# Adsorption and desorption rate constants from a mobile transition state

A molecule of mass $m$ adsorbs without dissociating on a surface with one site per area $A_s$, one molecule per site. The mean-field rate equation for the coverage $\theta$ is

$$\frac{d\theta}{dt}=k_{\rm ads}\,p\,(1-\theta)-k_{\rm des}\,\theta .$$

The problems below derive both rate constants and then evaluate them for nitrogen process gas on a model metal line.

**Premises**

- The gas is ideal, at pressure $p$, and has the temperature $T$ of the surface.
- Adsorbed molecules do not interact. Both rate constants depend on $T$ and not on $\theta$.
- Every molecule that arrives over an empty site sticks. Every molecule that arrives over an occupied site returns to the gas.
- The path to the surface has no barrier above the gas level.

**Conventions**

- $\Lambda=h/\sqrt{2\pi m k_BT}$ is the thermal wavelength.
- Energy zero is a gas molecule at rest, far from the surface, at the minimum of its bond potential. The minimum of the adsorbed state lies at $-E_b$, with $E_b>0$.
- The partition functions $q_{\rm rot}$, $q_{\rm vib}$ (gas) and $q_{\rm ads}$ (adsorbed) are counted from these potential minima, so the vibrational ones contain the zero-point energy.
- The electronic state is nondegenerate in the gas and on the surface. The nuclear-spin factor is left out on both sides.

## Problem 1: Adsorption from the gas flux

**Task.** Find $k_{\rm ads}$ from the number of molecules that strike one site per unit time.

**Solution.** Let $v$ be the velocity component towards the surface. With the number density $n=p/k_BT$ and the Maxwell distribution of $v$, the flux is

$$J=n\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/2k_BT}\,dv
=n\sqrt{\frac{k_BT}{2\pi m}}=\frac{p}{\sqrt{2\pi m k_BT}} .$$

A site receives $JA_s$ molecules per unit time, and a fraction $1-\theta$ of the sites is empty. Comparison with the rate equation gives

$$\boxed{k_{\rm ads}=\frac{A_s}{\sqrt{2\pi m k_BT}}}$$

This is a rate per site and per unit pressure.

## Problem 2: The transition state behind this flux

**Task.** Place a dividing plane parallel to the surface, far enough out that the surface potential vanishes there. Show that transition-state theory with this plane reproduces Problem 1.

**Solution.** At the plane a molecule moves freely in two dimensions and rotates and vibrates as in the gas. Over one site its partition function, without the motion normal to the surface, is

$$q^\ddagger=\frac{A_s}{\Lambda^2}\,q_{\rm rot}\,q_{\rm vib} .$$

The normal motion, with momentum $P$, carries molecules through the plane. Its one-way contribution is

$$\int_0^\infty \frac{dP}{h}\,\frac{P}{m}\,e^{-P^2/2mk_BT}=\frac{k_BT}{h} .$$

The gas has the activity $\lambda=e^{\mu/k_BT}$, which equals the density divided by the partition function per volume:

$$\lambda=\frac{p}{k_BT}\,\frac{\Lambda^3}{q_{\rm rot}\,q_{\rm vib}} .$$

The rate per empty site is therefore

$$\lambda\,\frac{k_BT}{h}\,q^\ddagger=\frac{A_s\Lambda}{h}\,p=\frac{A_s}{\sqrt{2\pi mk_BT}}\,p .$$

The internal partition functions cancel because the molecule has the same internal motion in the gas and at the plane. The collision rate constant thus belongs to a mobile transition state, a two-dimensional free gas.

## Problem 3: Equilibrium coverage

**Task.** Find $\theta$ when the surface is in equilibrium with the gas.

**Solution.** A site is either empty, with weight 1, or occupied, with weight $\lambda\,q_{\rm ads}e^{E_b/k_BT}$. Its grand partition function is

$$\Xi=1+\lambda\,q_{\rm ads}\,e^{E_b/k_BT},$$

and $\theta=\lambda\,\partial\ln\Xi/\partial\lambda$. With $\lambda$ from Problem 2,

$$\frac{\theta}{1-\theta}=\lambda\,q_{\rm ads}\,e^{E_b/k_BT}
=p\,\frac{\Lambda^3}{k_BT}\,\frac{q_{\rm ads}}{q_{\rm rot}\,q_{\rm vib}}\,e^{E_b/k_BT} .$$

## Problem 4: Desorption from detailed balance

**Task.** Derive $k_{\rm des}$.

**Solution.** At equilibrium the two terms of the rate equation are equal, so

$$k_{\rm des}=k_{\rm ads}\,p\,\frac{1-\theta}{\theta} .$$

Insert $k_{\rm ads}=A_s\Lambda/h$ and the coverage from Problem 3. The pressure cancels:

$$\boxed{k_{\rm des}=\frac{k_BT}{h}\,\frac{A_s}{\Lambda^2}\,\frac{q_{\rm rot}\,q_{\rm vib}}{q_{\rm ads}}\,e^{-E_b/k_BT}}$$

This equals $(k_BT/h)(q^\ddagger/q_{\rm ads})\,e^{-E_b/k_BT}$, so desorption passes through the same transition state as adsorption. Since $k_{\rm des}$ depends on temperature and not on coverage, the formula also serves away from adsorption equilibrium.

Both constants are proportional to $A_s$. Their ratio, and with it the equilibrium coverage, does not contain $A_s$.

## Problem 5: The slope of an Arrhenius plot

**Task.** A diatomic molecule of two identical atoms stands upright on its site and has six harmonic modes with quanta $\varepsilon_i$. In the gas it has one vibrational quantum $\varepsilon_g$ and rotates classically with rotational constant $B$ (an energy). Find $E_a=k_BT^2\,d\ln k_{\rm des}/dT$.

**Solution.** The classical rotor has

$$q_{\rm rot}=\frac12\int_0^\infty(2J+1)\,e^{-BJ(J+1)/k_BT}\,dJ=\frac{k_BT}{2B} .$$

The factor $\frac12$ accounts for the identical atoms. For the same reason, the two ways of standing upright count as one configuration in $q_{\rm ads}$.

Each harmonic mode contributes

$$q(\varepsilon)=\sum_{j=0}^{\infty}e^{-(j+1/2)\varepsilon/k_BT}=\frac{1}{2\sinh(\varepsilon/2k_BT)},$$

and its mean energy is

$$u(\varepsilon)=k_BT^2\,\frac{d\ln q}{dT}=\frac{\varepsilon}{2}\coth\frac{\varepsilon}{2k_BT} .$$

The factors $k_BT/h$, $\Lambda^{-2}$ and $q_{\rm rot}$ are each proportional to $T$ and together add $3k_BT$. Hence

$$E_a=E_b+3k_BT+u(\varepsilon_g)-\sum_{i=1}^{6}u(\varepsilon_i) .$$

If $\varepsilon/k_BT\to0$ for all seven modes, each $u$ tends to $k_BT$ and $E_a\to E_b-2k_BT$. The slope is then smaller than the well depth.

## Problem 6: Nitrogen on a model metal line

**Task.** A metal line at 700 K is exposed to N$_2$ at 1000 Pa. Find both rate constants, the equilibrium coverage and the Arrhenius slope. The molecular mass is 28 amu. All values in the table are assumed parameters of the model.

| Assumed parameter | Value |
|---|---|
| Site area $A_s$ | 0.1 nm² |
| Well depth $E_b$ | 0.8 eV |
| Rotational constant $B$ | 0.25 meV |
| Gas vibration $\varepsilon_g$ | 290 meV |
| Adsorbed: internal stretch | 260 meV |
| Adsorbed: molecule–surface stretch | 55 meV |
| Adsorbed: two hindered rotations | 45 meV each |
| Adsorbed: two hindered translations | 8 meV each |

**Solution.**

*Adsorption.* The formula of Problem 1 gives $k_{\rm ads}=$ 1880 Pa⁻¹ s⁻¹. An empty site is therefore filled at the rate $k_{\rm ads}p=$ 1.88 × 10⁶ s⁻¹.

*Partition functions.* The thermal wavelength is 12.5 pm, so $A_s/\Lambda^2=$ 643. The internal factors are $q_{\rm rot}=$ 120.6 and $q_{\rm vib}=$ 0.0911, and the product over the six adsorbed modes is $q_{\rm ads}=$ 12.1. Half the direct sum over rotor levels gives 120.8 for $q_{\rm rot}$.

*Desorption.* With $k_BT/h=$ 1.46 × 10¹³ s⁻¹, the factor in front of the exponential is 8.50 × 10¹⁵ s⁻¹. It exceeds $k_BT/h$ because the molecule gains free translation and rotation at the transition state. The rate constant is $k_{\rm des}=$ 1.48 × 10¹⁰ s⁻¹, and the mean residence time $1/k_{\rm des}$ is 67.6 ps.

*Coverage.* Equating the two terms of the rate equation gives

$$\theta=\frac{k_{\rm ads}p}{k_{\rm ads}p+k_{\rm des}},$$

which is 1.27 × 10⁻⁴. In this model desorption from an occupied site is faster than adsorption on an empty one, so most sites are empty.

Desorption overtakes adsorption well below the 700 K of the metal line, and where the two curves cross, half of the sites are occupied. Plotted are the rates $k_{\rm ads}p$ on an empty site and $k_{\rm des}$ from an occupied one against the common temperature of gas and surface, with the pressure fixed at 1000 Pa and the model parameters as in the table.

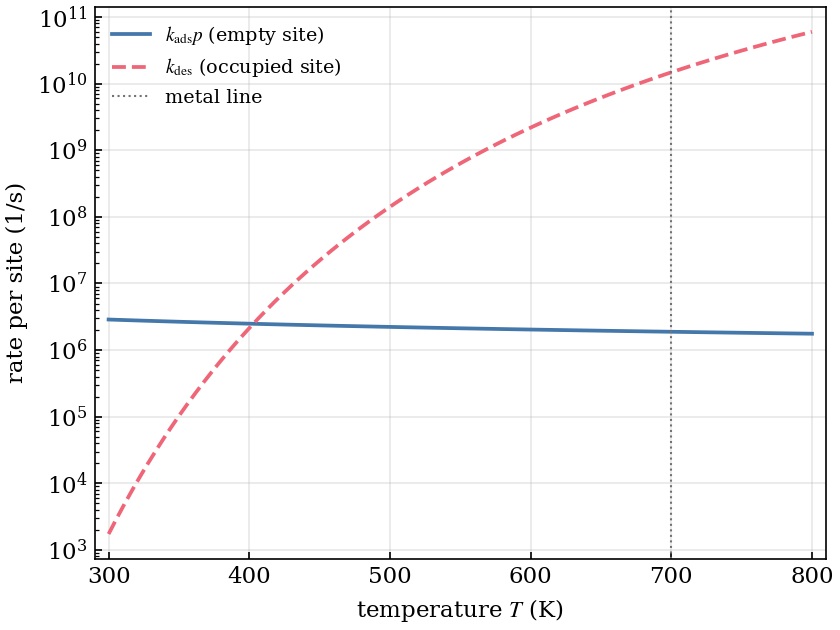

*Slope.* Problem 5 gives $E_a=$ 0.683 eV, which lies below $E_b$ by 1.93 $k_BT$.

*Energy reference.* The difference between the lowest levels of the gas and the adsorbed molecule is

$$E_0=E_b+\tfrac12\varepsilon_g-\tfrac12\sum_{i=1}^{6}\varepsilon_i ,$$

here 0.735 eV. If $E_0$ replaces $E_b$ in the exponential, each vibrational factor must become $1/(1-e^{-\varepsilon/k_BT})$, and $k_{\rm des}$ stays the same. Combining $E_0$ with partition functions counted from the minima counts the zero-point energy twice and makes $k_{\rm des}$ too large by the factor $e^{(E_b-E_0)/k_BT}=$ 2.96.